Resolution limit of Laplace inversion: Pt and Au model levels in dilute SiGe

Student: A defect level that exists in two alloy surroundings emits with two rates, so the transient is a sum of two exponentials. Why should any ratio of rates be too small to separate?

Lecturer: It depends on what you assume beforehand. Suppose you don't prescribe the number of rates, but invert

f(t) = ∫₀^∞ F(s) e^(−st) ds

for the spectrum F(s), with rates s and times t both covering the whole range from 0 to ∞. Replace s by cs and t by t/c: the product st is unchanged. If the noise brings in no time scale either, the limit can't be a difference of rates in s⁻¹. It must be a ratio δ, and δ can depend only on dimensionless data. I write ℓ = ln δ.

Student: The dimensionless datum being the signal-to-noise ratio. Which one? I can define several.

Lecturer: Measure s in some unit s₀ and t in 1/s₀, so both are pure numbers. Expand the spectrum and the noise n(t) in powers:

√s F(s) = (2π)^(−1/2) ∫ a(ω) s^(iω) dω
√t n(t) = (2π)^(−1/2) ∫ b(ω) t^(−iω) dω

A sharp line of amplitude A at s₁ has |a(ω)| = A/√(2π s₁), the same at every ω. As the noise model, let b(ω) have a root-mean-square modulus b that is also the same at every ω. Then R = |a|/b is one number. Changing s₀ multiplies |a| and b by the same factor, so R survives the change of units.

Student: And where does the inversion lose information?

Lecturer: In the transform of a single power:

∫₀^∞ e^(−st) s^(−1/2+iω) ds = Γ(1/2+iω) t^(−1/2−iω)

The component a(ω) reaches the data multiplied by Γ(1/2+iω). The reflection formula of the gamma function gives

|Γ(1/2+iω)|² = π/cosh(πω).

Fine detail in ln s means large |ω|, and there the factor decays exponentially. Keep the components whose signal in the data is at least the noise, |Γ| ≥ 1/R, and drop the rest. This leaves |ω| ≤ Ω with

cosh(πΩ) = πR², or L ≡ πΩ = arccosh(πR²).

At ω = 0 the data component exceeds the noise by √π R, so a ratio quoted for the data at ω = 0 has to be divided by √π first.

Student: A cut-off isn't yet a resolution.

Lecturer: Build the line from the surviving components. With v = ln(s/s₁), its shape in √s F is sin(Ωv)/(πv), whose first zero lies at v = π/Ω. I call two lines resolved when they are at least that far apart. At exactly that spacing each line vanishes at the position of the other, so the two heights can be read there without crosstalk. Hence

ℓ = π²/arccosh(πR²), δ = exp[π²/arccosh(πR²)].

R = 100: ℓ = 0.893, δ = 2.44
R = 1000: ℓ = 0.631, δ = 1.88
R = 10000: ℓ = 0.487, δ = 1.63

Student: So at that spacing I see two peaks.

Lecturer: No. For two lines of equal height in √s F, the sum midway between them is 4/π times its value at either line position. A dip at the midpoint needs positive curvature there. With x equal to Ω times half the separation, the curvature changes sign at the first positive root of

(2 − x²) sin x = 2x cos x,

which is x = 2.08. The separation for a dip is therefore 2x/π = 1.33 times ℓ. The two criteria differ by a constant factor in ln δ, so they scale with R in the same way.

Student: Let me test the formula at its ends. What if the signal is poor?

Lecturer: Below R = 1/√π = 0.564 no component passes the cut. Just above, put ε = πR² − 1. Expanding the inverse hyperbolic cosine gives L = √(2ε) (1 − ε/12 + …), so

ℓ = π²/√(2ε) × (1 + ε/12 + …).

The resolvable ratio diverges at the threshold.

For πR² ≫ 1, use e^L = πR² + √(π²R⁴ − 1). Then L = ln(2πR²) − 1/(4π²R⁴) + …, and

ℓ = π²/ln(2πR²) × [1 + 1/(4π²R⁴ ln(2πR²)) + …].

The two leading forms of L, √(2ε) and ln(2πR²), are equal at R = 0.772. That is the crossover from the threshold regime to the logarithmic one.

Student: In the logarithmic regime δ tends to 1. So there is no limit at all; I just average more transients.

Lecturer: There is no floor, but look at the price. Halving ℓ means doubling L. Since cosh 2L = 2cosh²L − 1, the new ratio R′ obeys

πR′² = 2π²R⁴ − 1.

Starting from R = 1000, you need R′ = 2.51 × 10⁶. With independent noise of zero mean, R grows as the square root of the number of averaged transients, so that number must grow by a factor of 6.28 × 10⁶.

Student: Fine. But I care about energies, not rates.

Lecturer: Then write the emission rate of level i as

eᵢ = Bᵢ T² exp(−Eᵢ/kT),

with Bᵢ independent of temperature and Eᵢ the depth below the band edge. Let ΔE = E₁ − E₂ > 0. For equal B the rate ratio is exp(ΔE/kT), and the smallest resolvable splitting is

ΔE_min = kT ℓ = π² kT/arccosh(πR²).

Energy enters only through ΔE/kT. The resolution equals kT when ℓ = 1, at R = √(cosh(π²)/π) = 55.5. Above this crossover ℓ is below 1, and δ = 1 + ℓ + ℓ²/2 + …; below it the exponential growth of δ with ℓ takes over.

Student: Now Pt and Au in dilute SiGe, please.

Lecturer: As a model. One Ge atom next to the impurity shifts its level by an assumed ΔE = 12 meV, the same for both impurities. The Pt-type level is recorded at 90 K and the Au-type level at 270 K, both with R = 1000. Equal splittings let us see what temperature alone does.

Pt-type: ΔE_min = 4.89 meV; with the dip criterion, 6.48 meV.
Au-type: ΔE_min = 14.7 meV; with the dip criterion, 19.4 meV.

The Pt-type pair is resolved by either criterion. The Au-type pair is resolved by neither: its rates differ by a factor of 1.67, and the limit is 1.88.

Student: Same splitting, same noise, opposite verdict. How much better must the Au-type data be?

Lecturer: Solve ΔE = kTℓ for R. With z = π²kT/ΔE,

R_need = √(cosh z/π).

This gives 9.68 for the Pt-type pair and 5710 for the Au-type pair. The limits explain the gap:

z ≪ 1: R_need = π^(−1/2) (1 + z²/4 + …)
z ≫ 1: R_need = (2π)^(−1/2) e^(z/2) (1 + e^(−2z)/2 + …)

The crossover z = 1 lies at kT = ΔE/π², which is 14.1 K for this splitting. Both recording temperatures are above it, on the side where the demand on R grows exponentially with T/ΔE.

Student: Then forget averaging. Cool the Au-type sample.

Lecturer: Emission then slows down, and R changes with it. Let R refer to the line of the deeper level, s₁ = e₁, and keep its amplitude A and the noise level b fixed. Then R = A/(b√(2πe₁)) grows as e₁^(−1/2). Let every record cover the same range of e₁t. A record that becomes longer by a factor m has its R multiplied by √m, and the pair is resolved when

π²kT/arccosh(πmR²) = ΔE,

with R the value at 270 K. Take an assumed depth E₁ = 0.55 eV for the deeper Au-type level. You then have to cool to 250 K, where m = 7.83. Staying at 270 K and averaging multiplies the number of records by 32.6. For this pair cooling takes less time.

Student: Is that luck, or is there a rule?

Lecturer: A rule, for equal prefactors and fixed A and b. Multiply the total recording time by m. Averaging m records and slowing the emission by the factor m both multiply R by √m, so both give the same L = arccosh(πmR²). Cooling also lowers kT in ΔE_min = π²kT/L. For the same recording time it therefore gives the smaller ΔE_min.

Student: You slipped in equal prefactors. A Ge neighbour could change B as well.

Lecturer: Then the separation in ln s is

ln(e₂/e₁) = ΔE/kT + ln(B₂/B₁),

and its modulus has to reach ℓ. At low temperature the energy term dominates, and the prefactors are the correction. At high temperature the separation tends to ln(B₂/B₁), and the energy term is the correction. The two terms have equal size at

T = ΔE/(k |ln(B₂/B₁)|).

Assume that the prefactors differ by a factor of 2. The crossover is then at 201 K. For the Au-type pair at 270 K there are two cases:

B₂ larger: separation 1.21, above ℓ = 0.631, so the pair is resolved.
B₁ larger: separation of modulus 0.177, below ℓ, so it isn't.

Student: So in the first case I resolve two lines whose energies are closer than ΔE_min?

Lecturer: Yes, because the inversion separates rates. The formula ΔE_min = kTℓ holds for equal prefactors.

Student: And in the second case, more averaging rescues me?

Lecturer: At 270 K, yes, with a larger R. At the crossover temperature, no: with B₁ larger the two terms cancel, the rates coincide, and no value of R separates them. There you have to change the temperature.

Temperature is varied in the figure, which shows the modulus of the separation in ln s for ΔE = 12 meV, with equal prefactors and with prefactors that differ by a factor of 2 in either direction; the horizontal line is ℓ at R = 1000. With B₂ larger the pair stays above the limit over the whole range shown, and with equal prefactors it drops below on warming. With B₁ larger it is resolved only below 105 K, and the separation vanishes at 201 K.

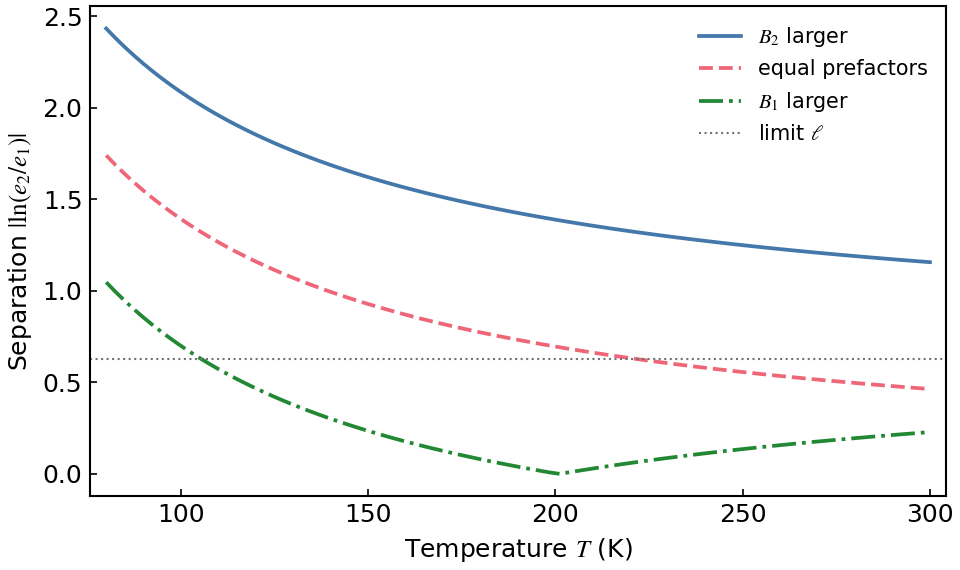

Student: Then my order of work is this. First I find the separation in ln s at the chosen temperature. Then I compare it with π²/arccosh(πR²). If it falls short, and A and b stay fixed, I cool rather than average.

Lecturer: With equal prefactors, yes. With unequal ones, recompute the separation at each new temperature, because cooling can also bring the two rates together.